\section*{Photon antibunching in resonance fluorescence}

\subsection*{Premises and conventions}

\begin{enumerate}
\item A single atom is at rest. It has two levels, $|g\rangle$ and $|e\rangle$, separated by $\hbar\omega_0$, and $|e\rangle$ decays to $|g\rangle$ by photon emission. The lowering operator is $\sigma=|g\rangle\langle e|$, so $\sigma^\dagger\sigma=|e\rangle\langle e|$.
\item A classical monochromatic laser of frequency $\omega_L$ and constant amplitude drives the dipole transition. The detuning is $\Delta=\omega_L-\omega_0$. The phase of $|e\rangle$ is chosen so that the Rabi frequency $\Omega$ is positive. These frequencies are angular, and the rotating-wave approximation is made, with $\Omega,|\Delta|\ll\omega_0$.
\item The quantised field starts in the vacuum and is eliminated in the Born--Markov approximation. The upper-level population decays at the rate $\Gamma$, with $0<\Gamma\ll\omega_0$.
\item Two broadband detectors, free of dead time and background counts, view the fluorescence through a beam splitter. They lie outside the laser beam, in the far zone, at the same optical distance $d$ from the atom.
\item Counting starts after the atom has reached its stationary state $\rho_s$.
\end{enumerate}

In the frame rotating at $\omega_L$, premises 1--3 give the Hamiltonian and the Lindblad master equation
\begin{equation}
H=-\hbar\Delta\,\sigma^\dagger\sigma+\frac{\hbar\Omega}{2}(\sigma+\sigma^\dagger),
\end{equation}
\begin{equation}
\dot\rho=\mathcal{L}\rho=-\frac{i}{\hbar}[H,\rho]
+\Gamma\Big(\sigma\rho\sigma^\dagger-\tfrac12\sigma^\dagger\sigma\rho-\tfrac12\rho\,\sigma^\dagger\sigma\Big).
\label{eq:master}
\end{equation}

\subsection*{From photon counts to atomic operators}

In Glauber's theory of photodetection the count rate is proportional to $\langle E^{(-)}E^{(+)}\rangle$, where $E^{(\pm)}$ are the positive- and negative-frequency parts of the detected field component. The rate of pairs with delay $\tau>0$, divided by its value for independent counts, is
\begin{equation}
g^{(2)}(\tau)=\frac{\langle E^{(-)}(t)E^{(-)}(t+\tau)E^{(+)}(t+\tau)E^{(+)}(t)\rangle}{\langle E^{(-)}E^{(+)}\rangle^2}.
\label{eq:def}
\end{equation}
By premise 5 it does not depend on $t$. Exchanging the detectors gives $g^{(2)}(-\tau)=g^{(2)}(\tau)$, and $g^{(2)}(0)$ denotes the limit $\tau\to0^+$. Formulas below are for $\tau\ge0$.

In the Heisenberg picture the far field is a free field plus the retarded field of the dipole:
\begin{equation}
E^{(+)}(t)=E_{\rm f}^{(+)}(t)+K\,e^{-i\omega_L(t-d/c)}\,\sigma(t-d/c).
\end{equation}
The constant $K$ contains the dipole matrix element and the geometry. The free field $E_{\rm f}^{(+)}$, which includes that entering the open port of the beam splitter, annihilates the vacuum. It therefore drops out wherever it stands at the far right in Eq.~\eqref{eq:def}.

The later free field $E_{\rm f}^{(+)}(t+\tau)$ has not yet acted on the atom at the time $t-d/c$. By causality it commutes with $\sigma(t-d/c)$, so it can be moved to the right and drops out too. The adjoint argument removes $E_{\rm f}^{(-)}$ on the left. The phase factors cancel in pairs, $|K|^4$ cancels in the ratio, and the common retardation shifts the origin of time. Hence
\begin{equation}
g^{(2)}(\tau)=\frac{\langle\sigma^\dagger(0)\,\sigma^\dagger(\tau)\sigma(\tau)\,\sigma(0)\rangle}{P_s^2},
\qquad P_s=\langle e|\rho_s|e\rangle .
\label{eq:atomic}
\end{equation}
Since $K$ has cancelled, $g^{(2)}$ is independent of the fraction of the light collected.

\subsection*{Reduction to a population}

Under the Born--Markov premise the quantum regression theorem holds: for atomic operators $A$, $B$, $C$,
\begin{equation}
\langle A(0)B(\tau)C(0)\rangle=\mathrm{Tr}\big[B\,e^{\mathcal{L}\tau}(C\rho_sA)\big].
\end{equation}
Take $A=\sigma^\dagger$, $B=\sigma^\dagger\sigma$ and $C=\sigma$. The operator to be propagated is
\begin{equation}
\sigma\rho_s\sigma^\dagger=|g\rangle\langle e|\rho_s|e\rangle\langle g|=P_s\,|g\rangle\langle g| .
\end{equation}
Thus the first detection leaves the atom in $|g\rangle$. Let $P_g(\tau)=\langle e|\,e^{\mathcal{L}\tau}(|g\rangle\langle g|)\,|e\rangle$ be the upper-level population of an atom that is in $|g\rangle$ at time zero. Because $\mathcal{L}$ is linear, the numerator of Eq.~\eqref{eq:atomic} equals $P_sP_g(\tau)$, and
\begin{equation}
g^{(2)}(\tau)=\frac{P_g(\tau)}{P_s}.
\label{eq:ratio}
\end{equation}

\subsection*{Bloch equations and stationary state}

The $ee$ and $eg$ elements of Eq.~\eqref{eq:master} are
\begin{align}
\dot\rho_{ee}&=-\frac{i\Omega}{2}(\rho_{ge}-\rho_{eg})-\Gamma\rho_{ee},\\
\dot\rho_{eg}&=\Big(i\Delta-\frac{\Gamma}{2}\Big)\rho_{eg}-\frac{i\Omega}{2}(\rho_{gg}-\rho_{ee}).
\end{align}
Write $\rho_{ee}=P$, $\rho_{gg}=1-P$ and $\rho_{eg}=\rho_{ge}^*=(u-iv)/2$ with $u$, $v$ real. Separating real and imaginary parts gives
\begin{align}
\dot u&=\Delta v-\frac{\Gamma}{2}u,\label{eq:u}\\
\dot v&=-\Delta u-\frac{\Gamma}{2}v+\Omega(1-2P),\label{eq:v}\\
\dot P&=\frac{\Omega}{2}v-\Gamma P.\label{eq:P}
\end{align}
In the stationary state Eq.~\eqref{eq:P} gives $v=2\Gamma P_s/\Omega$, and Eq.~\eqref{eq:u} gives $u=2\Delta v/\Gamma$. Equation~\eqref{eq:v} then reads $(\Gamma^2+4\Delta^2)P_s=\Omega^2(1-2P_s)$, so
\begin{equation}
P_s=\frac{\Omega^2}{\Gamma^2+4\Delta^2+2\Omega^2}.
\label{eq:Ps}
\end{equation}

Every initial state relaxes to this one. To see it, form $V=\delta u^2+\delta v^2+4\,\delta P^2$ from the deviations from the stationary values. The terms in $\Delta$ and $\Omega$ cancel in its derivative:
\begin{equation}
\dot V=-\Gamma(\delta u^2+\delta v^2)-8\Gamma\,\delta P^2\le-\Gamma V .
\end{equation}
Hence $V\to0$, so $P_s=P_g(\infty)$ and $g^{(2)}(\infty)=1$.

\subsection*{Short delays: antibunching}

The state $|g\rangle$ has $u=v=P=0$. Equations~\eqref{eq:v} and \eqref{eq:P} give $\dot v(0)=\Omega$ and $\dot P_g(0)=0$. Differentiating Eq.~\eqref{eq:P} then gives $\ddot P_g(0)=\Omega^2/2$, so $P_g=\Omega^2\tau^2/4+O(\tau^3)$. With Eqs.~\eqref{eq:ratio} and \eqref{eq:Ps}, for any detuning,
\begin{equation}
g^{(2)}(\tau)=\frac{\Gamma^2+4\Delta^2+2\Omega^2}{4}\,\tau^2+O(\tau^3).
\label{eq:short}
\end{equation}
The correlation vanishes at zero delay and rises quadratically: the drive first builds up the coherence $v$, which in turn feeds the population.

Compare a classical field with stationary random intensity $I(t)\ge0$, counted at a rate proportional to $I$. Its correlation is $g^{(2)}_{\rm cl}(\tau)=\langle I(t)I(t+\tau)\rangle/\langle I\rangle^2$. Expanding the squares in $\langle(I-\langle I\rangle)^2\rangle\ge0$ and $\langle[I(t+\tau)-I(t)]^2\rangle\ge0$ gives, respectively,
\begin{equation}
g^{(2)}_{\rm cl}(0)\ge1,\qquad g^{(2)}_{\rm cl}(\tau)\le g^{(2)}_{\rm cl}(0).
\label{eq:classical}
\end{equation}
Equation~\eqref{eq:short} violates both bounds, so no such classical intensity reproduces the fluorescence. The property $g^{(2)}(\tau)>g^{(2)}(0)$ is called antibunching.

\subsection*{Solution on resonance}

Set $\Delta=0$; then $u$ decouples. Differentiate Eq.~\eqref{eq:P}, insert Eq.~\eqref{eq:v}, and eliminate $v$ through $\Omega v/2=\dot P+\Gamma P$:
\begin{equation}
\ddot P=-\frac{\Gamma}{2}(\dot P+\Gamma P)+\frac{\Omega^2}{2}(1-2P)-\Gamma\dot P .
\end{equation}
Collecting terms,
\begin{equation}
\ddot P+\frac{3\Gamma}{2}\dot P+\lambda^2P=\frac{\Omega^2}{2},
\qquad \lambda^2=\Omega^2+\frac{\Gamma^2}{2}.
\end{equation}
The right side equals $\lambda^2P_s$ by Eq.~\eqref{eq:Ps}. Dividing by $P_s$ shows that $f=1-g^{(2)}$ obeys
\begin{equation}
\ddot f+\frac{3\Gamma}{2}\dot f+\lambda^2f=0,\qquad f(0)=1,\quad \dot f(0)=0 .
\label{eq:f}
\end{equation}
The trial solution $e^{s\tau}$ requires $s^2+3\Gamma s/2+\lambda^2=0$, with roots
\begin{equation}
s_\pm=-\frac{3\Gamma}{4}\pm i\mu,\qquad
\mu=\sqrt{\lambda^2-\frac{9\Gamma^2}{16}}=\sqrt{\Omega^2-\frac{\Gamma^2}{16}} .
\end{equation}
For $\mu\ne0$, therefore, $f=e^{-3\Gamma\tau/4}(a_1\cos\mu\tau+a_2\sin\mu\tau)$. The condition $f(0)=1$ fixes $a_1=1$. The condition $\dot f(0)=-3\Gamma/4+\mu a_2=0$ fixes $a_2=3\Gamma/(4\mu)$. Under premises 1--5 and for $\Delta=0$, the result is
\begin{equation}
\boxed{\,g^{(2)}(\tau)=1-e^{-3\Gamma\tau/4}\Big[\cos\mu\tau+\frac{3\Gamma}{4\mu}\sin\mu\tau\Big]\,}
\label{eq:result}
\end{equation}
In its derivative the cosine terms cancel, and $\mu^2+9\Gamma^2/16=\lambda^2$ leaves
\begin{equation}
\dot g^{(2)}(\tau)=\frac{\lambda^2}{\mu}\,e^{-3\Gamma\tau/4}\sin\mu\tau .
\label{eq:slope}
\end{equation}

\subsection*{Regimes of the drive}

\paragraph{Oscillatory, $\Omega>\Gamma/4$.} Here $\mu$ is real, and Eq.~\eqref{eq:slope} places the extrema at $\tau_n=n\pi/\mu$, with $n=0,1,2,\dots$ and
\begin{equation}
g^{(2)}(\tau_n)=1-(-1)^n\exp\Big(-\frac{3n\pi\Gamma}{4\mu}\Big).
\label{eq:extrema}
\end{equation}
By Eq.~\eqref{eq:ratio} these are the damped Rabi oscillations that follow the first detection. The highest maximum, $n=1$, lies below 2 and tends to 2 as $\Omega/\Gamma\to\infty$.

\paragraph{Critical, $\Omega=\Gamma/4$.} The limit $\mu\to0$ of Eq.~\eqref{eq:result} is $g^{(2)}=1-e^{-3\Gamma\tau/4}(1+3\Gamma\tau/4)$.

\paragraph{Overdamped, $\Omega<\Gamma/4$.} Put $\mu=i\kappa$ with $\kappa=\sqrt{\Gamma^2/16-\Omega^2}$. Then
\begin{equation}
g^{(2)}(\tau)=1-e^{-3\Gamma\tau/4}\Big[\cosh\kappa\tau+\frac{3\Gamma}{4\kappa}\sinh\kappa\tau\Big].
\end{equation}
The slope~\eqref{eq:slope} now contains $\sinh(\kappa\tau)/\kappa>0$ for $\tau>0$, so the rise to 1 is monotonic. For weak drive, $\Omega/\Gamma\to0$, one has $\kappa\to\Gamma/4$, and the bracket becomes $2e^{\Gamma\tau/4}-e^{-\Gamma\tau/4}$. Hence
\begin{equation}
g^{(2)}(\tau)\to1-2e^{-\Gamma\tau/2}+e^{-\Gamma\tau}=\big(1-e^{-\Gamma\tau/2}\big)^2 .
\end{equation}
In this limit the width of the dip is set by $\Gamma$ and is independent of the drive.

The delay $\tau$, in units of $1/\Gamma$, runs along the horizontal axis of the figure, which shows $g^{(2)}$ at $\Delta=0$ for three oscillatory drives, the critical drive and the weak-drive limit. Every curve starts at zero, below the classical bound $g^{(2)}_{\rm cl}(0)\ge1$, and tends to 1 at long delays. Up to $\Omega=\Gamma/4$ the rise is monotonic and depends little on the drive, whereas a stronger drive narrows the dip and produces damped Rabi oscillations whose first maximum grows but stays below 2.

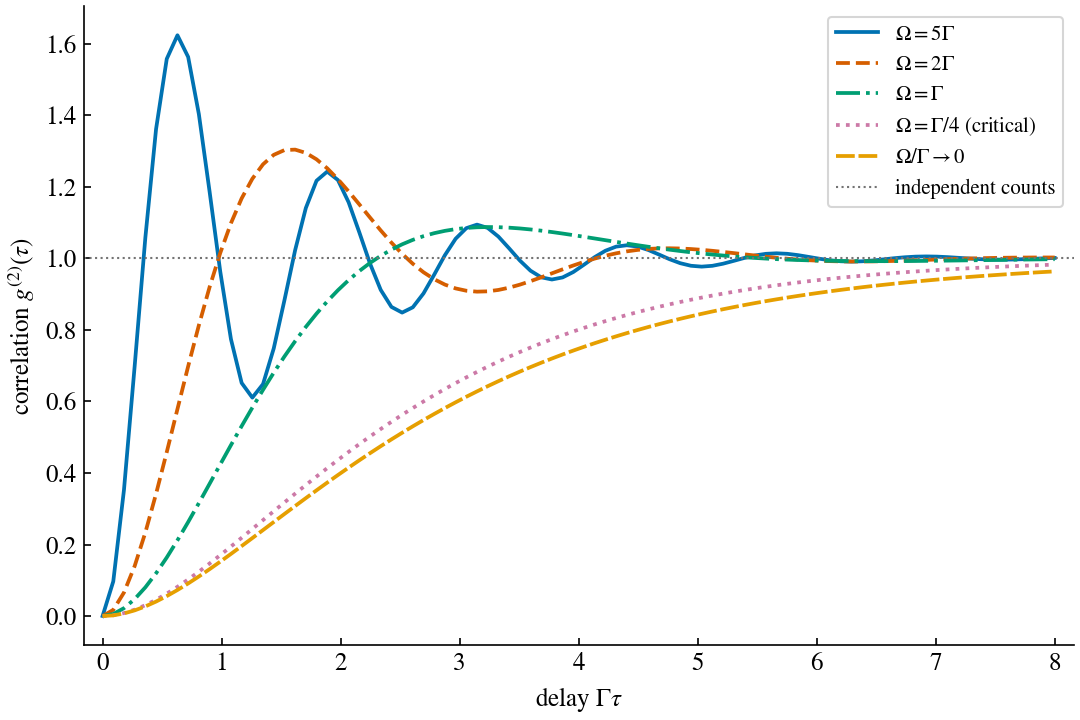

\subsection*{Illustration: a model Mg$^+$ ion in a Paul trap}

Model a single Mg$^+$ ion as the two-level atom of premise 1, at rest at the trap centre, with an assumed decay rate $\Gamma/2\pi=40$~MHz. All numbers below belong to this model. The lifetime is $1/\Gamma=3.98$~ns. Drive the ion on resonance with $\Omega=2\,\Gamma$. Then $P_s=0.444$ and $\mu/2\pi=79.4$~MHz. By Eq.~\eqref{eq:extrema} the first maximum lies at 6.30~ns and has the height 1.31.

Assume that a fraction $\eta=0.1\,\%$ of the emitted photons is counted, shared equally between the detectors. Photons are emitted at the rate $\Gamma P_s$, so each detector counts at $R=\eta\Gamma P_s/2=55.9$~kHz. Record all pairs during $T=200$~s and sort their delays into bins of width $b=1$~ns. Independent counts would give $N_\infty=R^2Tb=624$ pairs per bin on average.

By the definition of $g^{(2)}$, the mean number of pairs in a bin is $R^2T$ times the integral of $g^{(2)}$ over that bin. Integrating Eq.~\eqref{eq:f} once gives
\begin{equation}
S(\tau)=\int_0^\tau g^{(2)}(\tau')\,d\tau'
=\tau-\frac{1}{\lambda^2}\Big[\dot g^{(2)}(\tau)+\frac{3\Gamma}{2}g^{(2)}(\tau)\Big].
\end{equation}
A bin centred at $\tau\ge b/2$ thus holds $N=R^2T\,[S(\tau+b/2)-S(\tau-b/2)]$ pairs. Since $g^{(2)}$ is even, the central bin holds $N=2R^2T\,S(b/2)$.

\begin{center}
\begin{tabular}{ccc}
\hline
$\tau$ (ns) & $g^{(2)}(\tau)$ & mean pair number $N$\\
\hline
0 & 0 & 7.03\\
1 & 0.123 & 81.0\\
2 & 0.410 & 257\\
4 & 1.032 & 641\\
6 & 1.301 & 809\\
12 & 0.912 & 570\\
24 & 0.993 & 620\\
\hline
\end{tabular}
\end{center}

Although $g^{(2)}(0)=0$, the central bin is not empty, because it averages over $|\tau|\le b/2$. It holds the fraction $N/N_\infty=0.0113$ of the uncorrelated level; averaging the quadratic term of Eq.~\eqref{eq:short} over the bin gives $\lambda^2b^2/24=0.0118$.